# Does better thermal insulation close the polarity gap in the reset current?

I am modelling a GeTe cell on a W plug, and Peltier heat makes my reset current depend on polarity. If I double the thermal resistance, does the gap between the two currents shrink? What if I change the temperature, resistance, Seebeck coefficient or size instead?

## Answer

At fixed heating resistance, insulation lowers both currents by the same amount, so the gap stays.

**Model.** Treat the interface as one node at temperature $T$, joined to a sink at $T_0$ by a thermal resistance $R_{\rm th}$. Define the effective heating resistance $R$ so that Joule heat alone raises $T$ by $R_{\rm th}RI^2$. Take both resistances and both Seebeck coefficients as independent of temperature and current; there is then no Thomson heat.

Count $I$ positive from GeTe into W, and let $S=S_{\rm GeTe}-S_{\rm W}$. By the Kelvin relation, the interface receives Peltier heat at the rate $STI$. Define the reset current as the one whose steady state reaches the melting temperature $T_m$:

$$RI^2+ST_mI=\frac{\Delta T}{R_{\rm th}},\qquad \Delta T=T_m-T_0>0.$$

The two roots have opposite signs, and the one with $SI>0$ has the smaller magnitude. Their sum and product give, for the magnitudes,

$$D=I_{\rm high}-I_{\rm low}=\frac{|S|T_m}{R},\qquad P=I_{\rm high}I_{\rm low}=\frac{\Delta T}{RR_{\rm th}},$$

$$I_{\rm high,\,low}=\tfrac12\left(\sqrt{D^2+4P}\pm D\right).$$

Both polarities must supply the same heat loss, which is why $R_{\rm th}$ cancels from $D$. The ratio $q=I_{\rm high}/I_{\rm low}$ obeys $\sqrt q-1/\sqrt q=D/\sqrt P$, so it grows with $D/\sqrt P$.

**Predictions**, with the other parameters fixed:

1. **Double $R_{\rm th}$.** $P$ halves and $D$ stays. Both currents fall equally, and their ratio rises.
2. **Warm the sink.** $P$ falls in proportion to $\Delta T$. The Peltier term is evaluated at $T_m$, so $D$ stays, and both currents again fall equally.
3. **Double $R$.** Each current makes more Joule heat, so both thresholds fall. $D$ and $P$ halve, so $D/\sqrt P$ drops by $\sqrt2$ and the ratio falls.
4. **Double $S$.** $D$ doubles and $P$ stays. $I_{\rm high}$ rises by the factor by which $I_{\rm low}$ falls. Reversing the sign of $S$ instead swaps the polarities and keeps both magnitudes.
5. **Halve all lengths.** Assume bulk resistances, so that $R$ and $R_{\rm th}$ scale as length over area and both double. $D$ halves and $P$ drops to a quarter. Both currents halve, and the ratio stays.

**Calculation.** Assume $T_m$ = 1000 K, $T_0$ = 300 K, $R$ = 500 Ω, $R_{\rm th}$ = 2000 K/mW and $S$ = +0.1 mV/K. The results belong to this model cell, not to real GeTe. With $S>0$, the lower current flows from GeTe into W.

| Change | $I_{\rm low}$ (mA) | $I_{\rm high}$ (mA) | $D$ (mA) | $q$ |
|---|---|---|---|---|
| None | 0.743 | 0.943 | 0.200 | 1.27 |
| $R_{\rm th}$ doubled | 0.500 | 0.700 | 0.200 | 1.40 |
| Sink at 400 K | 0.681 | 0.881 | 0.200 | 1.29 |
| $R$ doubled | 0.544 | 0.644 | 0.100 | 1.18 |
| $S$ doubled | 0.660 | 1.060 | 0.400 | 1.61 |
| Lengths halved | 0.371 | 0.471 | 0.100 | 1.27 |

Doubling $R_{\rm th}$ thus saves 0.243 mA in either polarity. The gap remains 0.200 mA, and grows from 27% to 40% of the lower current.

The two reset currents fall in step as the insulation improves, while their difference $D$ stays flat at 0.200 mA. The plot shows all three against $R_{\rm th}$ at fixed $T_m$ = 1000 K, $T_0$ = 300 K, $R$ = 500 Ω and $S$ = +0.1 mV/K. The vertical lines mark the first two rows of the table.

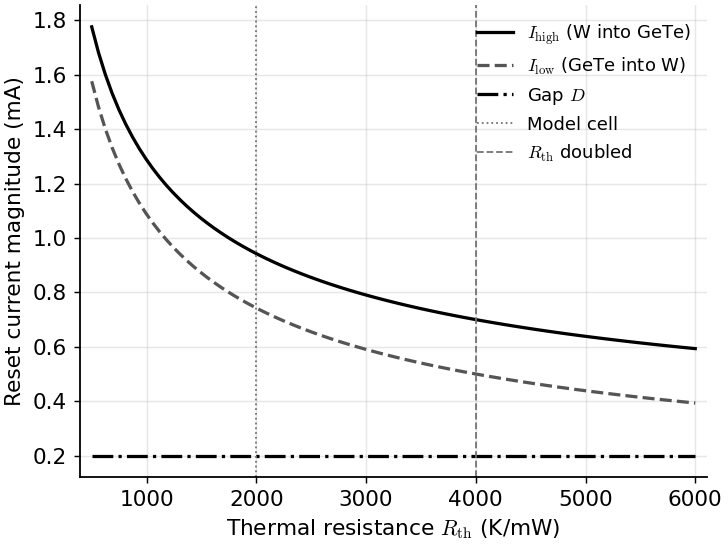

